# Quadratic dependence of $L1_0$ anisotropy on chemical order

## 1. Premises and conventions

A binary alloy $A_xB_{1-x}$ occupies a face-centred tetragonal lattice. Its $L1_0$ order is a difference in composition between alternate (001) planes. We derive the uniaxial anisotropy constant as a function of that difference.

**P1 (lattice).** The conventional cell has edges $a,a,c$ along [100], [010], [001]. It holds four sites:

- $(0,0,0)$ and $(a/2,a/2,0)$, in planes called $\alpha$;
- $(a/2,0,c/2)$ and $(0,a/2,c/2)$, in planes called $\beta$.

The axial ratio is $\gamma=c/a$, so $\gamma=1$ is the fcc lattice. The crystal has $N$ sites, volume $V$ and periodic boundaries. Each site carries one atom, undisplaced. The site density is $n=N/V=4/(a^2c)$.

**P2 (magnetization).** All moments point along one unit vector,

$$\mathbf m=(m_1,m_2,m_3)=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta),$$

with $\theta$ measured from [001] and $\varphi$ from [100].

**P3 (pair energy).** The anisotropic energy $E$ is a sum over nearest-neighbour bonds, each counted once. A bond of length $r$ and unit direction $\mathbf e$ between species $X$ and $Y$ contributes the Néel pair energy

$$w=L_{XY}(r)\left[(\mathbf m\cdot\mathbf e)^2-\tfrac13\right].\tag{1}$$

The three coefficients $L_{AA}$, $L_{BB}$ and $L_{AB}=L_{BA}$ are differentiable functions of $r$. They do not depend on the occupation of other sites. A bond with $L_{XY}>0$ has its lowest energy when $\mathbf m$ is perpendicular to it.

**P4 (uncorrelated occupation).** Sites are occupied independently of one another. A site holds an $A$ atom with probability $p_\alpha$ in an $\alpha$ plane and $p_\beta$ in a $\beta$ plane. The occupation does not change when $\mathbf m$ turns. Angle brackets denote the average over this distribution.

**P5 (what is held fixed).** States of different order are compared at the same $x$, the same $a$ and $c$, and the same functions $L_{XY}(r)$.

**Sign convention.** The uniaxial constant $K_u$ is defined by

$$\frac{\langle E\rangle}{V}=\text{const}+K_u\sin^2\theta .\tag{2}$$

For $K_u>0$ the easy axis is [001]. The magnetostatic energy of the sample shape is not part of $K_u$; it is added in Section 9.

## 2. The long-range order parameter

The two kinds of plane hold equally many sites, so the mean composition is $x=(p_\alpha+p_\beta)/2$. Define the long-range order parameter as $S=p_\alpha-p_\beta$. Solving for the probabilities,

$$p_\alpha=x+\frac S2,\qquad p_\beta=x-\frac S2 .\tag{3}$$

Both must lie between 0 and 1. This requires $|S|\le 2x$ and $|S|\le 2(1-x)$, that is,

$$|S|\le S_{\max}=2\min(x,\,1-x).\tag{4}$$

At $x=1/2$, $S_{\max}=1$. The state $S=0$ is the random alloy, and $S=1$ is a stack of pure $A$ and pure $B$ planes. For $S\ge0$ at this composition, a fraction $(1-S)/2$ of the sites holds the wrong species.

Two observations fix the form of the result.

1. A translation by $(a/2,0,c/2)$ exchanges the $\alpha$ and $\beta$ planes and leaves all bond directions unchanged. It turns $S$ into $-S$ at the same energy. Hence $K_u$ is even in $S$.
2. By P3 and P4 the mean energy of a bond is linear in the probability at each of its two ends. By (3) it is a polynomial in $S$ of degree two at most, and by P5 its coefficients do not depend on $S$.

An even polynomial of degree two at most is a constant plus a multiple of $S^2$. Sections 3 to 5 give both coefficients.

## 3. Bond geometry

The twelve neighbours of a site lie at the following six vectors and their negatives.

| Family | Vectors | Length |
|---|---|---|
| in-plane ($\parallel$) | $\frac a2(1,\pm1,0)$ | $r_\parallel=a/\sqrt2$ |
| interplane ($\perp$) | $\frac a2(\pm1,0,\gamma)$ and $\frac a2(0,\pm1,\gamma)$ | $r_\perp=\frac a2\sqrt{1+\gamma^2}$ |

Any other site is displaced by at least $a$ along [100] or [010], or by at least $c$ along [001], so the nearest of them lies at the smaller of the distances $a$ and $c$. The conditions $r_\parallel<c$ and $r_\perp<a$ give $1/\sqrt2<\gamma<\sqrt3$, and in this range $r_\parallel<a$ and $r_\perp<c$ hold as well. We take $\gamma$ in this range, so that the twelve are the nearest neighbours.

Assign to each site the six bonds along the listed vectors. Every bond is then counted once, and each of the six directions carries $N$ bonds. There are two in-plane and four interplane bonds per site.

**In-plane sum.** The unit vectors are $(1,\pm1,0)/\sqrt2$. The cross terms $\pm m_1m_2$ cancel:

$$G_\parallel=\sum_{\parallel}\left[(\mathbf m\cdot\mathbf e)^2-\tfrac13\right]=\frac{(m_1+m_2)^2+(m_1-m_2)^2}{2}-\frac23=\sin^2\theta-\frac23 .\tag{5}$$

**Interplane sum.** The unit vectors are $(\pm1,0,\gamma)/\sqrt{1+\gamma^2}$ and $(0,\pm1,\gamma)/\sqrt{1+\gamma^2}$. The cross terms in $m_1m_3$ and $m_2m_3$ cancel in pairs:

$$G_\perp=\frac{2(m_1^2+m_2^2)+4\gamma^2m_3^2}{1+\gamma^2}-\frac43 .$$

Insert $m_1^2+m_2^2=\sin^2\theta$ and $m_3^2=1-\sin^2\theta$:

$$G_\perp=\frac{2-4\gamma^2}{1+\gamma^2}\sin^2\theta+\frac{8\gamma^2-4}{3(1+\gamma^2)}=-g\left(\sin^2\theta-\frac23\right),\tag{6}$$

where

$$g(\gamma)=\frac{4\gamma^2-2}{1+\gamma^2}=4-\frac{6}{1+\gamma^2}.\tag{7}$$

Neither sum contains $\varphi$. In the stated range $g>0$, so the two families enter with opposite signs. At $\gamma=1$, $g=1$ and $G_\parallel+G_\perp=0$: an fcc lattice with one common coefficient on all bonds has no anisotropy from (1).

## 4. Pair statistics

By P4 the probability of a pair is the product of the probabilities at its ends. Let $P_{AB}$ count unlike pairs in either order.

**In-plane bonds.** Both ends lie in the same plane. Along each direction, half of the bonds lie in $\alpha$ planes and half in $\beta$ planes. With (3),

$$P^\parallel_{AA}=\frac{p_\alpha^2+p_\beta^2}{2}=x^2+\frac{S^2}{4},$$

$$P^\parallel_{BB}=\frac{(1-p_\alpha)^2+(1-p_\beta)^2}{2}=(1-x)^2+\frac{S^2}{4},$$

$$P^\parallel_{AB}=p_\alpha(1-p_\alpha)+p_\beta(1-p_\beta)=2x(1-x)-\frac{S^2}{2}.\tag{8}$$

The terms linear in $S$ cancel between the two kinds of plane.

**Interplane bonds.** Each joins an $\alpha$ site to a $\beta$ site:

$$P^\perp_{AA}=p_\alpha p_\beta=x^2-\frac{S^2}{4},$$

$$P^\perp_{BB}=(1-p_\alpha)(1-p_\beta)=(1-x)^2-\frac{S^2}{4},$$

$$P^\perp_{AB}=p_\alpha(1-p_\beta)+p_\beta(1-p_\alpha)=2x(1-x)+\frac{S^2}{2}.\tag{9}$$

Each set sums to 1. Ordering replaces unlike pairs by like pairs within the planes and does the reverse between them. Both changes are proportional to $S^2$ and independent of $x$.

**Mean coefficients.** The mean coefficient of a family is

$$\bar L=P_{AA}L_{AA}+P_{AB}L_{AB}+P_{BB}L_{BB},$$

taken at the bond length of that family. Define two combinations:

$$\Lambda(r)=x^2L_{AA}+2x(1-x)L_{AB}+(1-x)^2L_{BB},\tag{10}$$

$$D(r)=L_{AA}+L_{BB}-2L_{AB}.\tag{11}$$

$\Lambda$ is the mean coefficient of the random alloy. $D$ is the change in the summed coefficients when two $AB$ bonds are replaced by one $AA$ and one $BB$ bond. Write $\Lambda_\parallel=\Lambda(r_\parallel)$, and likewise for the other subscripts. Collecting the terms of (8) and (9) with and without $S^2$,

$$\bar L_\parallel=\Lambda_\parallel+\frac{S^2}{4}D_\parallel,\qquad \bar L_\perp=\Lambda_\perp-\frac{S^2}{4}D_\perp .\tag{12}$$

## 5. The anisotropy constant

The angular factor in (1) does not depend on the occupation, so the average acts on the coefficient. All directions of one family share one mean coefficient, and each direction carries $N$ bonds. Therefore

$$\langle E\rangle=N\left(\bar L_\parallel G_\parallel+\bar L_\perp G_\perp\right).$$

Insert (5) and (6), and divide by $V$:

$$\frac{\langle E\rangle}{V}=n\left(\bar L_\parallel-g\bar L_\perp\right)\left(\sin^2\theta-\frac23\right).$$

Comparison with (2) gives

$$K_u=n\left(\bar L_\parallel-g\bar L_\perp\right).\tag{13}$$

Now insert (12). The minus sign in front of $g$ and the minus sign in $\bar L_\perp$ multiply to a plus:

$$K_u(S)=K_0+K_SS^2,\tag{14}$$

$$K_0=n\left(\Lambda_\parallel-g\Lambda_\perp\right),\qquad K_S=\frac n4\left(D_\parallel+gD_\perp\right).\tag{15}$$

By P5 neither $K_0$ nor $K_S$ depends on $S$. The constant $K_0$ is the anisotropy of the random alloy on the same tetragonal lattice.

Define the **order-induced anisotropy** as

$$K_{\rm ord}(S)=K_u(S)-K_u(0)=K_SS^2 .$$

At $x=1/2$ the state $S=1$ exists, by (4), and $K_S=K_{\rm ord}(1)$. Under P1 to P5, at equiatomic composition,

$$\boxed{K_{\rm ord}(S)=K_{\rm ord}(1)\,S^2}\tag{16}$$

for the whole range $|S|\le1$. No expansion in $S$ or in $\gamma-1$ was made.

For the total constant, eliminate $K_S=K_u(1)-K_0$ from (14):

$$K_u(S)=K_u(1)\,S^2+K_0\,(1-S^2).\tag{17}$$

The statement $K_u(S)=K_u(1)S^2$ for all $S$ is thus equivalent to $K_0=0$.

**Check at full order.** For $x=1/2$, (10) and (11) give $\Lambda+D/4=(L_{AA}+L_{BB})/2$ and $\Lambda-D/4=L_{AB}$. Then

$$K_u(1)=n\left[\frac{L_{AA}(r_\parallel)+L_{BB}(r_\parallel)}{2}-g\,L_{AB}(r_\perp)\right].$$

This agrees with a direct count: in the perfect stack, half of the in-plane bonds are $AA$, half are $BB$, and all interplane bonds are $AB$.

**From the average to one sample.** The energy difference between two directions of $\mathbf m$ is a sum of $6N$ bond terms. By (1) each is bounded in magnitude by $L_{\max}$, the largest $|L_{XY}|$ at the two bond lengths. By the Cauchy–Schwarz inequality, each covariance of two terms is bounded by $L_{\max}^2$.

A bond shares a site with $2\cdot11=22$ other bonds and is independent of the rest, by P4. Counting the bond itself, each term has at most 23 nonzero covariances. The variance of the sum is therefore at most $6N\cdot23\,L_{\max}^2$. The standard deviation of the difference in energy density obeys

$$\sigma\le nL_{\max}\sqrt{\frac{6\cdot23}{N}} .$$

It tends to zero as $N\to\infty$. In that limit (14) describes a single sample as well as the average.

## 6. Cubic lattice and small tetragonal distortion

**Axial ratio 1.** Here $r_\parallel=r_\perp$ and $g=1$. Equation (15) gives

$$K_0=0,\qquad K_S=\frac{nD}{2}=\frac{2D}{a^3}.\tag{18}$$

All the anisotropy is order-induced, and at $x=1/2$

$$K_u(S)=K_u(1)\,S^2 .$$

For $S\neq0$ the easy axis is [001] if $D>0$, and (001) is an easy plane if $D<0$. If $L_{AB}$ is the arithmetic mean of $L_{AA}$ and $L_{BB}$, then $D=0$ and ordering produces no anisotropy.

**Distortion at constant volume.** Let $a_0$ be the edge of the cube with the volume of the cell, and let $r_0=a_0/\sqrt2$. Then $a=a_0\gamma^{-1/3}$, $c=a_0\gamma^{2/3}$, and $n=4/a_0^3$ does not depend on $\gamma$. The bond lengths are

$$r_\parallel=r_0\,\gamma^{-1/3},\qquad r_\perp=r_0\,\gamma^{-1/3}\sqrt{\frac{1+\gamma^2}{2}} .\tag{19}$$

Put $\gamma=1+\varepsilon$. From (7), $dg/d\gamma=12\gamma/(1+\gamma^2)^2$, which is 3 at $\gamma=1$. To first order in $\varepsilon$,

$$r_\parallel=r_0\left(1-\frac\varepsilon3\right),\qquad r_\perp=r_0\left(1+\frac\varepsilon6\right),\qquad g=1+3\varepsilon .$$

For any differentiable $f(r)$, with $f$ and $f'=df/dr$ taken at $r_0$, it follows to the same order that

$$f(r_\parallel)=f-\frac\varepsilon3r_0f',\qquad g\,f(r_\perp)=f+3\varepsilon f+\frac\varepsilon6r_0f' .$$

Take the difference of these two expressions for $f=\Lambda$ and their sum for $f=D$. Equation (15) becomes, to first order,

$$K_0=-b\,\varepsilon,\qquad b=n\left(3\Lambda+\tfrac12r_0\Lambda'\right),\tag{20}$$

$$K_S=\frac{nD}{2}+b_S\,\varepsilon,\qquad b_S=\frac{n}{24}\left(18D-r_0D'\right).\tag{21}$$

So $K_0$ is the magnetoelastic anisotropy of the random alloy, with coupling constant $b$. The term $3\Lambda$ comes from the tilting of the interplane bonds, and the term in $\Lambda'$ from the changes in bond length. A fixed distortion adds the offset $K_0$ and changes the coefficient of $S^2$. It leaves the exponent at 2.

## 7. Two consequences

**Composition.** By (11) and (15), $K_S$ does not contain $x$. At given $a$, $c$ and $L_{XY}(r)$, composition limits the order-induced anisotropy through the bound (4):

$$|K_{\rm ord}|\le|K_S|\,S_{\max}^2=4|K_S|\,[\min(x,1-x)]^2 .$$

The bound is largest at $x=1/2$. With $x=1/2+\delta$ it equals $|K_S|(1-2|\delta|)^2$, which falls linearly in $|\delta|$ to first order on either side.

**Superlattice intensity.** Take kinematic diffraction, in which a Bragg intensity is proportional to the squared modulus of the mean structure factor. Give the atoms fixed scattering amplitudes $f_A\ne f_B$. The mean amplitude of an $\alpha$ site is $\bar f_\alpha=p_\alpha f_A+(1-p_\alpha)f_B$, and likewise for $\beta$.

In the 001 reflection the $\beta$ sites, at height $c/2$, scatter with phase factor $e^{i\pi}=-1$. Hence

$$F_{001}=2\left(\bar f_\alpha-\bar f_\beta\right)=2S\,(f_A-f_B).$$

The intensity $I_{001}$ is proportional to $S^2$. With (16), at $x=1/2$ and for $K_S\neq0$,

$$\frac{K_{\rm ord}(S)}{K_{\rm ord}(1)}=\frac{I_{001}(S)}{I_{001}(1)} .$$

The order-induced anisotropy is linear in the superlattice intensity.

## 8. Changing one premise at a time

### Correlated occupation

Keep the probabilities (3) but drop the independence in P4. Let $u_i=1$ if site $i$ holds $A$, and $u_i=0$ otherwise. The coefficient of the bond $ij$ is

$$L_{ij}=L_{BB}+(L_{AB}-L_{BB})(u_i+u_j)+D\,u_iu_j ,$$

as the four possible occupations confirm. The average of the linear term is unchanged. The product has the average

$$\langle u_iu_j\rangle=\langle u_i\rangle\langle u_j\rangle+C_{ij},$$

which defines the covariance $C_{ij}$. Let its mean be $C_\parallel$ along each in-plane direction and $C_\perp$ along each interplane direction. Then $\bar L_\parallel$ gains $D_\parallel C_\parallel$ and $\bar L_\perp$ gains $D_\perp C_\perp$. Equation (13) gives

$$K_u=K_0+K_SS^2+n\left(D_\parallel C_\parallel-gD_\perp C_\perp\right).\tag{22}$$

At $\gamma=1$ the added term is $nD(C_\parallel-C_\perp)$. It vanishes when both families are equally correlated.

For a case in which it does not vanish, make each (001) plane pure $A$ or pure $B$ with probability $1/2$, independently of the other planes. Then $S=0$, $C_\parallel=1/4$ and $C_\perp=0$. At $\gamma=1$, (22) gives $K_u=nD/4$, half the value for full order. Without P4, therefore, $S$ does not determine $K_u$.

### Axial ratio tied to the order

Relax P5 by letting $\varepsilon=\varepsilon_1S^2$ at constant volume, with $\varepsilon_1$ a constant. Insert (20) and (21) in (14). To first order in $\varepsilon_1$,

$$K_u(S)=\left(\frac{nD}{2}-b\,\varepsilon_1\right)S^2+b_S\,\varepsilon_1S^4 .\tag{23}$$

The magnetoelastic term now adds to the coefficient of $S^2$, and a term in $S^4$ appears if $b_S\varepsilon_1\ne0$.

### Order that varies from region to region

Divide the sample into regions with volume fractions $v_k$ and order parameters $S_k$. Let them share $x$, $a$, $c$, the [001] axis and $\mathbf m$. Let P4 hold within each region, and take the limit in which the fraction of bonds crossing a boundary tends to zero. The energies add:

$$K_u=K_0+K_S\sum_kv_kS_k^2=K_0+K_S\left[\bar S^2+\sum_kv_k(S_k-\bar S)^2\right],\tag{24}$$

with $\bar S=\sum_kv_kS_k$. The anisotropy follows the mean square of the order parameter. Antiphase domains with $+S$ and $-S$ in equal volumes have $\bar S=0$ and the same $K_u$ as a single domain.

## 9. Easy axis of a (001) film

Add three premises:

- The film is laterally infinite, with its normal along [001].
- Its saturation magnetization $M_s$ is uniform and independent of $S$.
- Its anisotropy is the volume term (14), with no interface term.

In SI units the demagnetizing field is $-M_s\cos\theta$ along the normal. Its energy density is

$$\tfrac12\mu_0M_s^2\cos^2\theta=K_d-K_d\sin^2\theta,\qquad K_d=\tfrac12\mu_0M_s^2 .$$

Adding this to (2), the coefficient of $\sin^2\theta$ becomes

$$K_{\rm eff}(S)=K_0+K_SS^2-K_d .\tag{25}$$

The normal is the easy axis when $K_{\rm eff}>0$. Take $S\ge0$, $K_S>0$ and $0<K_d-K_0<K_SS_{\max}^2$. Then $K_{\rm eff}$ changes sign once within the allowed range, at

$$S_c=\sqrt{\frac{K_d-K_0}{K_S}},\qquad\text{so that}\qquad K_{\rm eff}=K_S\left(S^2-S_c^2\right).\tag{26}$$

The film has an easy plane for $S<S_c$ and a perpendicular easy axis for $S>S_c$.

**Anisotropy field.** For $S>S_c$ apply a field $H$ in the plane. With $\mathbf m$ in the plane spanned by the field and the normal, the energy density is $K_{\rm eff}\sin^2\theta-\mu_0M_sH\sin\theta$ up to a constant. Its minimum lies at $\sin\theta=\mu_0M_sH/(2K_{\rm eff})$ until this ratio reaches 1. The magnetization reaches the plane at

$$\mu_0H_K=\frac{2K_{\rm eff}}{M_s}.\tag{27}$$

**Sensitivity to order.** Differentiating (26) for $S>S_c$,

$$\frac{d\ln K_{\rm eff}}{d\ln S}=\frac{2S^2}{S^2-S_c^2}.\tag{28}$$

This exceeds 2, the corresponding slope of $K_{\rm ord}$, and diverges as $S$ approaches $S_c$.

## 10. Numerical illustration: a partly ordered FePd model film

Take $A=$ Fe, $B=$ Pd and $x=1/2$ in the film of Section 9. Growth at moderate temperature is represented by incomplete order. All parameters in the table are assumed, so the results belong to the model and are not data on FePd.

| Assumed parameter | Value |
|---|---|
| order parameter $S$ | 0.7 |
| edge $a_0$ of the cube of equal volume | 0.38 nm |
| axial ratio $\gamma$ | 0.96 |
| $L_{AA}(r_0)$ | 0.30 meV |
| $L_{AB}(r_0)$ | 0.05 meV |
| $L_{BB}(r_0)$ | 0.20 meV |
| exponent $\nu$ in the assumed law $L_{XY}(r)=L_{XY}(r_0)(r_0/r)^\nu$ | 3 |
| saturation magnetization $M_s$ | 1000 kA/m |

**Geometry.** The site density is $n=$ 72.9 nm$^{-3}$. Equation (19) gives $r_\parallel=$ 0.2724 nm and $r_\perp=$ 0.2670 nm. Equation (7) gives $g=$ 0.878.

**Pair coefficients.** At $r_0$, (10) and (11) give $\Lambda=$ 0.150 meV and $D=$ 0.400 meV. The factor $(r_0/r)^\nu$ is 0.960 for in-plane bonds and 1.019 for interplane bonds.

**Constants.** From (15),

- $K_0=$ 0.115 MJ/m³,
- $K_S=$ 2.17 MJ/m³.

Full order would give $K_u(1)=$ 2.28 MJ/m³. The shape term is $K_d=$ 0.628 MJ/m³. At fixed lattice, (14) and (25) give the following values, in MJ/m³.

| $S$ | $K_{\rm ord}$ | $K_u$ | $K_{\rm eff}$ |
|---|---|---|---|
| 0 | 0 | 0.11 | -0.51 |
| 1/4 | 0.14 | 0.25 | -0.38 |
| 1/2 | 0.54 | 0.66 | 0.03 |
| 3/4 | 1.22 | 1.33 | 0.70 |
| 1 | 2.17 | 2.28 | 1.65 |

**The partly ordered film.** At $S=$ 0.7, a fraction 0.15 of the sites holds the wrong species. By (8) and (9), Fe–Pd pairs make up a fraction 0.255 of the in-plane bonds and 0.745 of the interplane bonds.

By (16) the film has a fraction 0.49 of the order-induced anisotropy of the perfect stack, namely $K_{\rm ord}=$ 1.06 MJ/m³. Adding $K_0$ gives $K_u=$ 1.18 MJ/m³. Scaling the total $K_u(1)$ by $S^2$ would give 1.12 MJ/m³, too low by the term $K_0(1-S^2)=$ 0.058 MJ/m³ of (17).

**Easy axis.** The threshold (26) is $S_c=$ 0.487. The assumed order lies above it, so the model film is magnetized along its normal, with $K_{\rm eff}=$ 0.548 MJ/m³ and, by (27), $\mu_0H_K=$ 1.10 T. By (28), a small relative change in $S$ produces a relative change in $K_{\rm eff}$ and $H_K$ that is 3.9 times as large.

How much order does the film need to be magnetized along its normal? The plot shows $K_{\rm ord}$, $K_u$ and $K_{\rm eff}$ against $S$ at $x=1/2$, with $\gamma=$ 0.96, $M_s=$ 1000 kA/m and the other assumed parameters held fixed. The three curves are one parabola, raised by $K_0$ to give $K_u$ and then lowered by $K_d$ to give $K_{\rm eff}$, which is negative (easy plane) below $S_c=$ 0.487 and positive (perpendicular easy axis) above it, as at the assumed $S=$ 0.7.

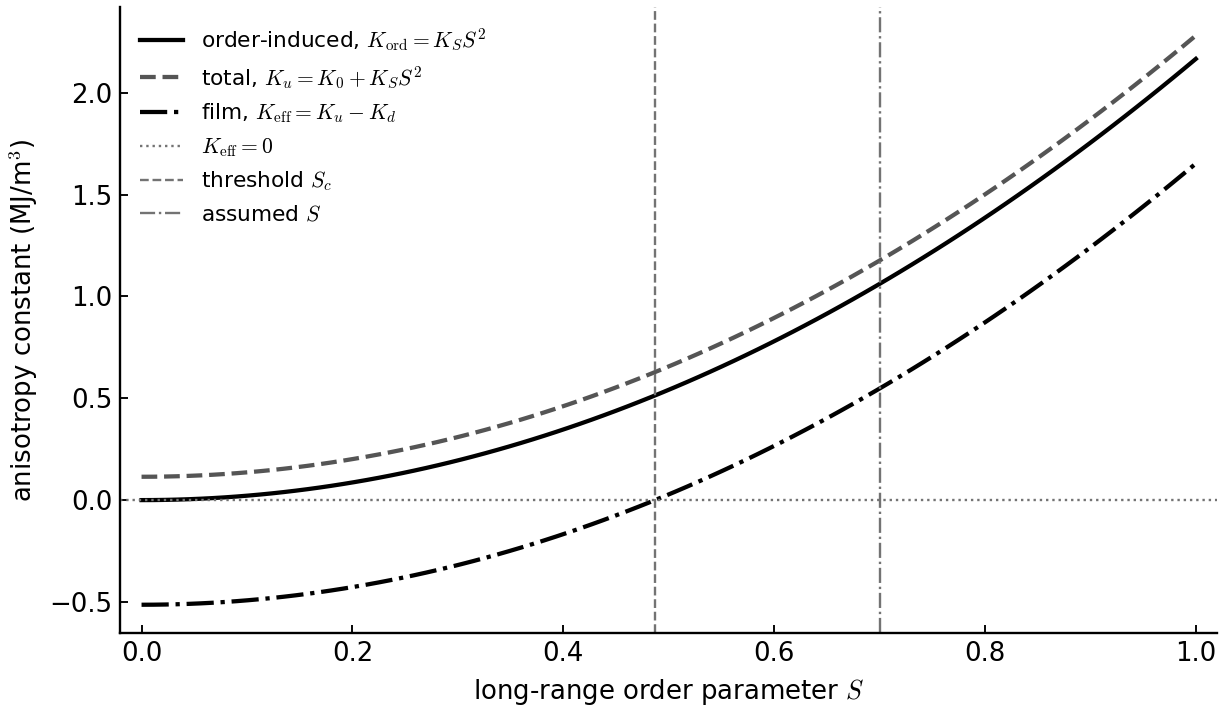

